# Residue that forgets the initial charge

A photodiode holds $N_0$ electrons when its transfer gate opens, and $N(t)$ of them remain after a time $t$. In a model with one spatial mode, diffusion and self-repulsion together give

$$N(t)=\frac{N_0e^{-t/\tau}}{1+\dfrac{N_0}{N_c}\left(1-e^{-t/\tau}\right)},\qquad \lim_{N_0\to\infty}N(t)=\frac{N_c}{e^{t/\tau}-1}\quad(t>0).$$

The limit contains no $N_0$. This guide derives both formulas, finds how large a packet must be before its size is forgotten, and applies the test to a low-light packet. At each **Predict** line, write down your answer before reading on.

## 1. Premises and conventions

The elementary charge is $q>0$, so an electron carries $-q$. The number of electrons per unit area is $n(x,t)$, and $N$ is a mean number that need not be an integer. The premises are:

1. The storage region is a rectangle of length $L$ and area $A$. The density varies along $x$ alone.
2. The wall at $x=0$ reflects electrons. The gate edge at $x=L$ removes every electron that arrives, so $n(L,t)=0$. No electron returns, and none is generated or lost elsewhere.
3. The empty region has a flat potential along $x$.
4. The electron sheet lies at a distance $d$ from an equipotential plane, across a layer of permittivity $\varepsilon$. All field lines of the packet end on that plane, and $n$ varies slowly enough along $x$ for the parallel-plate relation to hold locally.
5. The mobility $\mu$ and the diffusion coefficient $D$ are constant and obey the Einstein relation $\mu=qD/(k_BT)$ for nondegenerate electrons at temperature $T$.
6. The density keeps the shape of one mode, and its amplitude follows from projection onto that mode. Section 3 states this precisely.

## 2. Self-repulsion as extra diffusion

By premise 4, the sheet charge $-qn$ shifts the local potential by

$$\phi(x,t)-\phi_{\text{empty}}=-\frac{qd}{\varepsilon}\,n(x,t).$$

**Predict:** The density falls towards the gate. Does the field of the packet help or hinder the transfer?

The field along $x$ is

$$E=-\frac{\partial\phi}{\partial x}=\frac{qd}{\varepsilon}\frac{\partial n}{\partial x}.$$

Where $n$ falls with $x$, $E$ is negative. Electrons drift against the field, hence towards positive $x$, so the packet's own field helps the transfer.

The particle flux, counted positive towards the gate, is the sum of drift and diffusion:

$$J=-\mu nE-D\frac{\partial n}{\partial x}
=-\left(\frac{\mu qd}{\varepsilon}n+D\right)\frac{\partial n}{\partial x}.$$

The Einstein relation turns this into

$$J=-D\left(1+\frac{n}{n_*}\right)\frac{\partial n}{\partial x},\qquad n_*=\frac{\varepsilon k_BT}{d\,q^2}.$$

At $n=n_*$ the drift and diffusion parts of the flux are equal. Conservation of electrons, $\partial n/\partial t=-\partial J/\partial x$, gives

$$\frac{\partial n}{\partial t}=D\frac{\partial}{\partial x}\left[\left(1+\frac{n}{n_*}\right)\frac{\partial n}{\partial x}\right]
=D\frac{\partial^2G}{\partial x^2},\qquad G=n+\frac{n^2}{2n_*}.$$

The second form follows because $\partial G/\partial x=(1+n/n_*)\,\partial n/\partial x$.

## 3. Reduction to one mode

Take the profile

$$n(x,t)=a(t)\cos kx,\qquad kL=\frac{\pi}{2}.$$

Its slope vanishes at $x=0$ and its value vanishes at $x=L$, so it satisfies both boundary conditions. It is also the slowest mode of pure diffusion under these conditions, since the other modes have wave numbers $3k,5k,\ldots$ and decay faster.

With the quadratic term present, a single cosine cannot satisfy the transport equation at every $x$. Premise 6 therefore requires the equation to hold after multiplication by $\cos kx$ and integration from $0$ to $L$. This choice of weight is part of the model.

The left side becomes

$$\frac{da}{dt}\int_0^L\cos^2kx\,dx=\frac L2\frac{da}{dt}.$$

For the right side, integrate by parts twice:

$$\int_0^L\cos kx\,\frac{\partial^2G}{\partial x^2}\,dx
=\left[\cos kx\,\frac{\partial G}{\partial x}+k\sin kx\;G\right]_0^L-k^2\int_0^L\cos kx\;G\,dx.$$

The bracket vanishes. At $x=L$ both $\cos kL$ and $G$ are zero, and at $x=0$ both $\partial G/\partial x$ and $\sin kx$ are zero.

**Predict:** The linear part of $G$ produces an integral of $\cos^2kx$. Which integral does the quadratic part produce?

It produces the integral of $\cos^3kx$. With $v=\sin kx$,

$$\int_0^L\cos^3kx\,dx=\frac1k\int_0^1(1-v^2)\,dv=\frac{2}{3k}=\frac{4}{3\pi}L.$$

The projected equation is therefore

$$\frac L2\frac{da}{dt}=-Dk^2\left(\frac{L}{2}\,a+\frac{a^2}{2n_*}\frac{4}{3\pi}L\right).$$

Division by $L/2$ gives

$$\frac{da}{dt}=-aDk^2\left(1+\frac{4}{3\pi}\frac{a}{n_*}\right).$$

To pass from amplitude to electron number, integrate the profile over the area:

$$N=\frac AL\int_0^La\cos kx\,dx=\frac{2}{\pi}\,aA.$$

Substituting $a=\dfrac{\pi}{2}\dfrac{N}{A}$ gives the rate equation

$$\boxed{\frac{dN}{dt}=-\frac N\tau\left(1+\frac N{N_c}\right)},\qquad
\tau=\frac{4L^2}{\pi^2D},\qquad N_c=\frac{3}{2}\,n_*A=\frac{3}{2}\,\frac{\varepsilon k_BTA}{d\,q^2}.$$

The constant $\tau$ is the diffusion time of the mode. The constant $N_c$ is the packet size at which repulsion and diffusion contribute equally to the decay rate.

The weight matters. With a constant weight in place of $\cos kx$, the projection counts the flux at $x=L$, where $n=0$ removes the repulsion term. The same profile would then give $dN/dt=-N/\tau$. The results below belong to the cosine weight stated in premise 6.

## 4. Solving the rate equation

**Predict:** The equation is quadratic in $N$. Which change of variable makes it linear?

Use the reciprocal $u=1/N$, which is defined for $N>0$. Then

$$\frac{du}{dt}=-\frac1{N^2}\frac{dN}{dt}
=\frac1\tau\left(\frac{1}{N}+\frac{1}{N_c}\right)
=\frac1\tau\left(u+\frac1{N_c}\right).$$

The sum $u+1/N_c$ grows in proportion to itself, so

$$\frac1{N(t)}+\frac1{N_c}=\left(\frac1{N_0}+\frac1{N_c}\right)e^{t/\tau}.$$

Moving $1/N_c$ to the right and collecting terms gives

$$\boxed{\frac1{N(t)}=\frac1{N_0e^{-t/\tau}}+\frac{e^{t/\tau}-1}{N_c}}.$$

For $t\ge0$ the right side is positive, so $N$ stays positive and the change of variable remains valid. Taking the reciprocal and multiplying numerator and denominator by $N_0e^{-t/\tau}$ yields

$$N(t)=\frac{N_0e^{-t/\tau}}{1+(N_0/N_c)(1-e^{-t/\tau})}.$$

At $t=0$ this returns $N_0$. For $N_c\to\infty$, which switches repulsion off, it returns the diffusion residue $N_0e^{-t/\tau}$.

## 5. The limit of a large packet

**Predict:** In the boxed reciprocal form, which term disappears as $N_0$ grows at fixed $t>0$?

The first term disappears, because it is $e^{t/\tau}/N_0$. The second contains no $N_0$ and remains. Hence

$$\boxed{N_\infty(t)=\lim_{N_0\to\infty}N(t)=\frac{N_c}{e^{t/\tau}-1}}.$$

For finite $N_0$ the first term is positive, so $1/N>1/N_\infty$ and $N<N_\infty$. The limit is thus a ceiling: within this model, no finite initial packet leaves a larger residue at that time.

The ceiling has two simple forms:

- For $t/\tau\to0$, the ratio of $N_\infty$ to $N_c\tau/t$ tends to one. This is the decay law of repulsion alone, since $N=N_c\tau/t$ satisfies $dN/dt=-N^2/(N_c\tau)$.
- For $t/\tau\to\infty$, the ratio of $N_\infty$ to $N_ce^{-t/\tau}$ tends to one. The late residue is that of a packet of $N_c$ electrons decaying by diffusion alone.

The mechanism of forgetting is now visible. A larger packet drives itself out faster, at a rate that contains $N^2$, and this removes the advantage of its larger start.

## 6. How much memory remains?

Define the memory $m$ as the relative change of the residue per relative change of the initial packet, at fixed time:

$$m=\frac{N_0}{N}\frac{\partial N}{\partial N_0}.$$

**Predict:** What is $m$ for diffusion alone, and what does it tend to at the ceiling?

For diffusion alone $N\propto N_0$, so $m=1$. At the ceiling $m$ tends to 0. For the cases between, differentiate the reciprocal form with respect to $N_0$:

$$-\frac1{N^2}\frac{\partial N}{\partial N_0}=-\frac{e^{t/\tau}}{N_0^2}.$$

Multiplication by $-N_0N$ gives

$$m=\frac{N}{N_0e^{-t/\tau}}=\frac1{1+X},\qquad X=\frac{N_0}{N_c}\left(1-e^{-t/\tau}\right).$$

The same quantity measures the distance from the ceiling. Dividing $N$ by $N_\infty$ gives $N/N_\infty=X/(1+X)$, so

$$1-\frac N{N_\infty}=\frac1{1+X}=m.$$

A packet has forgotten its initial size when $X\gg1$, that is, when $N_0(1-e^{-t/\tau})\gg N_c$. Waiting longer cannot meet this condition for a packet smaller than $N_c$, because $X$ stays below $N_0/N_c$ at all times. To bring the memory down to a chosen value $m$, the packet must have the size

$$N_0=\frac{N_c}{1-e^{-t/\tau}}\left(\frac{1}{m}-1\right).$$

## 7. Numerical illustration: a low-light packet

Consider a model photodiode with a square storage region of side 4000 nm at 300 K. It holds 500 electrons when the gate opens, and the gate stays open for 10 ns. The model uses an assumed diffusion coefficient of 20 cm²/s, an assumed relative permittivity of 12 and an assumed sheet-to-plane distance of 500 nm. All results below are those of this model.

**Predict:** Will this packet leave a residue near the ceiling?

First find the two constants of the rate equation:

- The diffusion time is $\tau=4L^2/(\pi^2D)=$ 3.24 ns, so $t/\tau=$ 3.08.
- With $A=L^2$, the crossover number is $N_c=$ 823 electrons.

The packet is smaller than $N_c$, so diffusion contributes more than repulsion to its decay rate from the start. The formulas then give:

| Quantity at gate closing | Value |
|---|---|
| Residue with diffusion alone, $N_0e^{-t/\tau}$ | 22.9 electrons |
| Residue with diffusion and repulsion, $N$ | 14.5 electrons |
| Ceiling, $N_\infty$ | 39.5 electrons |
| Memory, $m$ | 0.633 |

The residue is less than half the ceiling, so this packet has not forgotten its initial size. Doubling the initial packet raises the residue to 21.2 electrons, a factor of 1.46. Diffusion alone would double the residue, and complete forgetting would leave it unchanged.

The full residue is compared with diffusion alone and with the ceiling as the initial packet $N_0$ varies, for the same photodiode and a gate time fixed at 10 ns. Small packets follow the diffusion line, and large ones level off at the ceiling. The packet of 500 electrons lies in the bend between them, where the residue still depends on $N_0$ but less than proportionally.

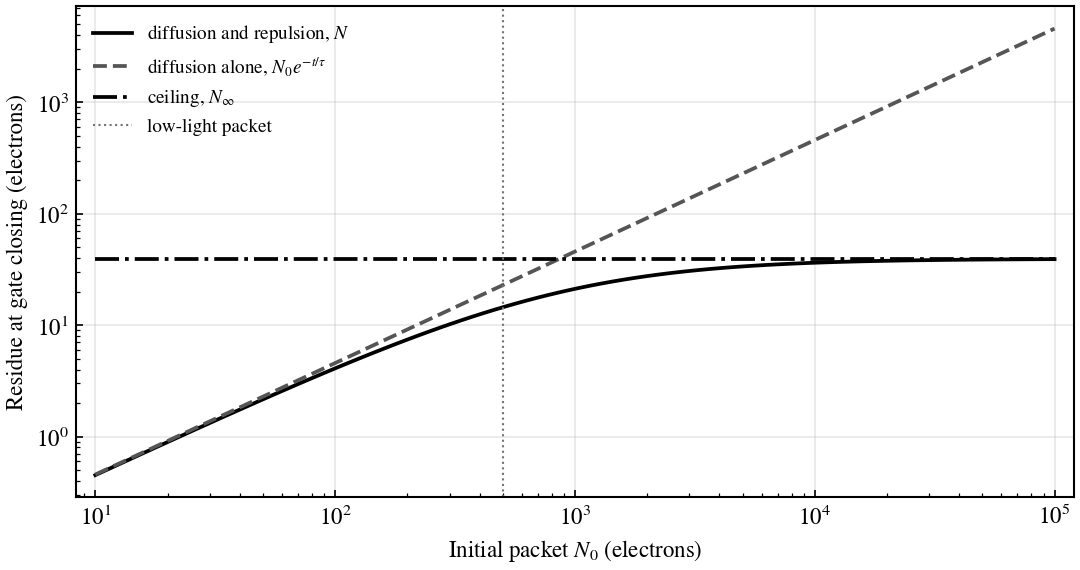

To reduce the memory to 0.1 in the same gate time, the initial packet would need 7760 electrons. The low-light packet therefore calls for the full formula with $N_0$ in it; inserting the ceiling instead would overstate its residue by a factor of 2.72.